# One yield stress behind three fronts

Dear Ines,

A boron nitride filled underfill drawn under a die by capillarity can leave its front at a different distance in each gap and still have one stopping length for all gaps. The exercise below shows how to recover that length, the yield stress and the plastic viscosity from such fronts, and how the errors of the readings pass into each of them.

## The readings

The die is 10 mm long in the flow direction and has no bumps. Underfill is supplied along one edge, the opposite edge is open, and the two side edges are sealed. Three dies differ in gap height $h$. After $t=$ 3600 s the front has advanced by $L$:

| Die | $h$ (µm) | $L$ (mm) |
|---|---|---|
| 1 | 25 | 6.76 |
| 2 | 100 | 8.13 |
| 3 | 50 | 7.57 |

The surface tension is $\gamma=$ 0.031 N/m with a standard uncertainty of 0.0005 N/m. The contact angle, measured through the liquid and equal on both walls, is $\theta=$ 30° with a standard uncertainty of 2°. Each $L$ has a standard uncertainty of 0.05 mm and each $h$ one of 2 %. All these values were made for the exercise and rounded as data are. Their errors are taken as independent, and the time as free of error.

Wanted are the stopping length $L_s$, the yield stress $\tau_y$ and the plastic viscosity $\mu$. Dies 1 and 2 will serve for the inference, and die 3 will test it.

## The model

I treat the underfill as a homogeneous Bingham fluid. Where the shear stress $\tau$ satisfies $|\tau|\le\tau_y$ there is no shearing; elsewhere $|\tau|=\tau_y+\mu|\dot\gamma|$, with $\dot\gamma$ the shear rate. The walls are parallel and horizontal, and the fluid does not slip on them. Supply and vent are at the same pressure. Inertia, gravity and losses at the inlet and at the front are left out, and $\gamma$, $\theta$, $\tau_y$ and $\mu$ stay constant during the run.

Write $S=\gamma\cos\theta$. The meniscus lowers the liquid pressure at the front by $2S/h$, so the pressure falls along the liquid with a gradient of magnitude

$$G=\frac{2S}{hL}.$$

Let $z$ be the height above the mid-plane. The force balance on a layer of the liquid gives $|\tau|=G|z|$, which is largest at the walls:

$$\tau_w=\frac{Gh}{2}=\frac{S}{L}.$$

The gap height has cancelled. A narrower gap raises the capillary pressure, but this pressure acts on a smaller cross-section, and the pull per unit width remains $2S$. The two walls can hold back $2\tau_yL$ per unit width. The front therefore advances while $L<L_s$, where

$$L_s=\frac{S}{\tau_y}=\frac{\gamma\cos\theta}{\tau_y}.$$

Neither $h$ nor $\mu$ enters this length. Both enter the time needed to approach it, and that is what separates your three fronts.

## The approach to the stopping length

Let $x=L/L_s$. Since $\tau_y/\tau_w=x$, the layer $|z|<xh/2$ moves as an unsheared plug. For $xh/2<z<h/2$, integrating the shear rate inwards from the wall gives the velocity

$$v(z)=\frac{G}{2\mu}\left[\frac{h^2}{4}(1-x)^2-\left(z-\frac{xh}{2}\right)^2\right],$$

and the plug moves with the value at $z=xh/2$. The average over the gap is

$$\frac{dL}{dt}=\frac{Gh^2}{12\mu}\left(1-\frac{3x}{2}+\frac{x^3}{2}\right)=\frac{Gh^2}{12\mu}(1-x)^2\left(1+\frac{x}{2}\right).$$

It equals the front speed because the liquid's volume is conserved. Inserting $G=2\tau_y/(hx)$ and $L=L_sx$ gives

$$T\,\frac{dx}{dt}=\frac{(1-x)^2(1+x/2)}{x},\qquad T=\frac{6\mu L_s}{h\tau_y}.$$

With $x=0$ at $t=0$, partial fractions lead to

$$\frac{t}{T}=F(x)=\frac{2x}{3(1-x)}+\frac49\ln\frac{1-x}{1+x/2}.$$

Two limits show what this means for a measurement. For small $x$, $F\to x^2/2$, so $L$ grows as $\sqrt{ht}$ and the yield stress drops out of the front's motion. For $x\to1$, $(1-x)F\to2/3$, so the remaining distance shrinks as

$$L_s-L\simeq\frac{2L_sT}{3t}.$$

The front reaches $L_s$ in the limit of infinite time, and a reading at finite time lies below it. As $T$ is proportional to $1/h$, the position depends on gap and time through the product $ht$ alone. A narrow gap shows the same motion as a wide one, more slowly.

## Stopping length from two gaps

Dies 1 and 2 share $t$, $\mu$, $\tau_y$ and $L_s$. Dividing their two equations removes the time scale:

$$\frac{F(L_2/L_s)}{F(L_1/L_s)}=\frac{h_2}{h_1}.$$

This is one equation for $L_s$. To see that it has a single solution, define the logarithmic slope

$$\Lambda(x)=\frac{xF'(x)}{F(x)},\qquad F'(x)=\frac{x}{(1-x)^2(1+x/2)}.$$

In the power series of $F'$, the coefficient of $x^{n+1}$ is $\sum_{k=0}^{n}(n+1-k)(-1/2)^k$. Its terms alternate in sign and shrink in magnitude, and the first is positive, so the sum is positive. Hence $F=\sum_m a_mx^m$ with $m\ge2$ and all $a_m>0$. Then $\Lambda$ is the mean of $m$ with weights $a_mx^m$, and $x\,d\Lambda/dx$ is the variance of $m$, which is positive. So $\Lambda$ rises with $x$ from its limit of 2 at $x\to0$.

Because $L_2>L_1$, the left side of the equation for $L_s$ falls steadily as $L_s$ grows. It starts from infinity at $L_s\to L_2$ and tends to $(L_2/L_1)^2$ for $L_s\to\infty$. A solution exists, and is unique, if $h_2/h_1>(L_2/L_1)^2$. Here the two sides of this condition are 4.0 and 1.45, so it is met. The numerical root is

$$L_s=\text{9.00 mm},$$

with reduced positions $x_1=$ 0.751 and $x_2=$ 0.903.

## Yield stress and plastic viscosity

The surface data give $S=$ 0.0268 N/m, and therefore

$$\tau_y=\frac{S}{L_s}=\text{2.98 Pa}.$$

Had you taken each front as already stopped, $S/L$ would have given 3.97 Pa for die 1 and 3.30 Pa for die 2. Both exceed the inferred value, and they differ from each other although the fluid is the same. The apparent dependence on the gap comes from the unfinished approach.

The viscosity follows from $t=TF(x_2)$ with $\tau_y=S/L_s$:

$$\mu=\frac{h_2St}{6L_s^2F(x_2)}=\text{3.98 Pa s}.$$

Die 3 has not been used so far. Its position must satisfy $F(x_3)=F(x_2)\,h_3/h_2$, which predicts $L_3=$ 7.55 mm. The reading is 7.57 mm. The difference is smaller than the standard uncertainty of that reading alone, so die 3 is consistent with the common stopping length.

## How the errors carry through

Let $\ell_i=\delta L_i/L_i$ and $\eta_i=\delta h_i/h_i$ be small relative errors, and write $\Lambda_i=\Lambda(x_i)$ and $D=\Lambda_2-\Lambda_1$. Taking the logarithm of the equation for $L_s$ and varying it gives

$$\Lambda_2\left(\ell_2-\frac{\delta L_s}{L_s}\right)-\Lambda_1\left(\ell_1-\frac{\delta L_s}{L_s}\right)=\eta_2-\eta_1,$$

and so

$$\frac{\delta L_s}{L_s}=\frac{\Lambda_2\ell_2-\Lambda_1\ell_1-\eta_2+\eta_1}{D}.$$

For your readings $\Lambda_1=$ 5.28 and $\Lambda_2=$ 11.9. A relative error in $L_2$ is multiplied by 1.80, one in $L_1$ by −0.796, and one in $h_2$ by −0.151. An error common to both gap heights, such as a wrong scale factor of the height gauge, cancels from $L_s$.

For the other two parameters,

$$\frac{\delta\tau_y}{\tau_y}=\frac{\delta S}{S}-\frac{\delta L_s}{L_s},\qquad \frac{\delta S}{S}=\frac{\delta\gamma}{\gamma}-\tan\theta\,\delta\theta,$$

with $\delta\theta$ in radians. Varying the formula for $\mu$ gives

$$\frac{\delta\mu}{\mu}=\frac{\delta S}{S}+\eta_2-\Lambda_2\ell_2+(\Lambda_2-2)\frac{\delta L_s}{L_s},$$

and inserting $\delta L_s$ gives

$$\frac{\delta\mu}{\mu}=\frac{\delta S}{S}+\frac{\Lambda_2(\Lambda_1-2)\ell_2-\Lambda_1(\Lambda_2-2)\ell_1-(\Lambda_1-2)\eta_2+(\Lambda_2-2)\eta_1}{D}.$$

A scaling check confirms the signs. If both lengths carry the same relative error $\ell$, the last fraction becomes $-2\ell$, as it must for a viscosity proportional to $1/L^2$ at fixed $x_i$. If both gaps carry the same error $\eta$, it becomes $+\eta$. The common gauge error that cancels from $L_s$ thus enters $\mu$ in full.

With independent errors, the squares of the separate contributions add. To first order the standard uncertainties are:

| Parameter | Value | Standard uncertainty | Relative (%) |
|---|---|---|---|
| $L_s$ (mm) | 9.00 | 0.12 | 1.3 |
| $\tau_y$ (Pa) | 2.98 | 0.086 | 2.9 |
| $\mu$ (Pa s) | 3.98 | 0.32 | 8.0 |

The viscosity is the least certain of the three. The errors of $\tau_y$ and $\mu$ are not independent, since both contain $\delta S$ and $\delta L_s$; a quantity that combines them should be propagated from the original readings.

## What this says about the die

The far edge is at 10 mm, and the inferred stopping length falls short of it by 0.995 mm, which is 8.4 standard uncertainties. Under the premises above, the underfill does not fill this die from one edge, whatever the gap height and however long you wait.

The plot below shows the calculated front position against time for the three gaps, with $S$, $\tau_y$ and $\mu$ held at the values found above, together with your readings at 3600 s. The front in a wider gap is ahead at any given time, but all three curves level off towards the same $L_s$, short of the far edge.

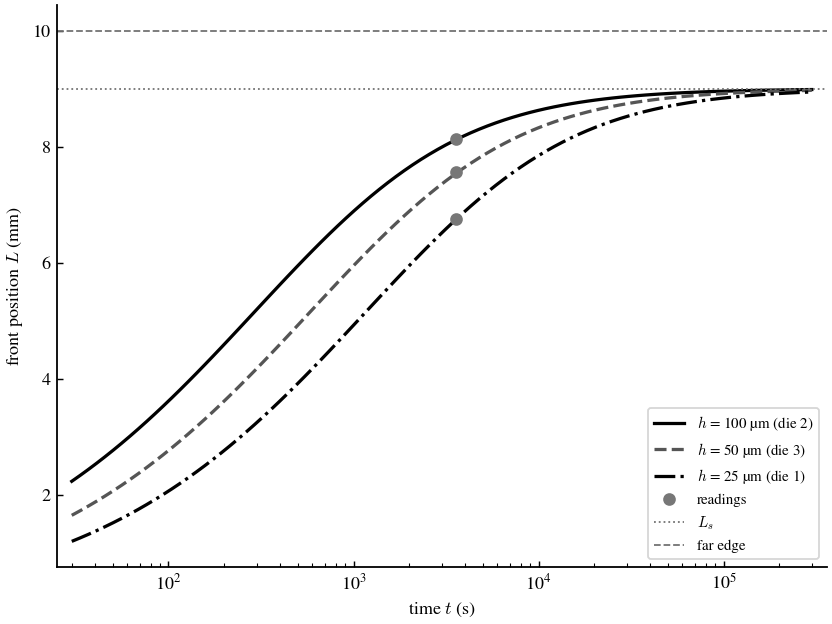

This verdict needs neither $\gamma$ nor $\theta$, because $L_s$ came from lengths and gap heights alone. If you compared $\tau_y$ with the largest yield stress that allows filling, $S/L_{\text{die}}=$ 2.68 Pa, and treated the two as independent, you would count the error of $S$ twice. In their ratio, $\tau_yL_{\text{die}}/S=L_{\text{die}}/L_s$, it cancels.

To bring the far edge within reach, $S/\tau_y$ must grow by more than the factor 1.11. Changing the gap height or the plastic viscosity does not alter that factor.

## When to take the readings

The denominator $D$ tells you when the experiment can find $L_s$. At early times both slopes tend to 2, $D$ tends to zero, and the errors of $L_s$ grow without bound. Suppose the same two dies were read at one tenth of the time, 360 s, with the same uncertainties. The inferred parameters then predict fronts at 3.49 mm and 5.47 mm, and the standard uncertainty of $L_s$ becomes 0.52 mm instead of 0.12 mm. The shortfall at the far edge would amount to 1.9 standard uncertainties.

Waiting for the front to stop is the costly alternative. In the gap of die 1 it reaches 0.99 $L_s$ after

$$t\,\frac{F(\text{0.99})}{F(x_1)}=\text{51.1 hours}.$$

The wider gap of die 2 shortens this wait by the factor $h_2/h_1$, since $ht$ fixes the position. If you can add one reading, take it late and in the wide gap: it lies nearest to the stopping length that all the gaps share.

Yours,

Martin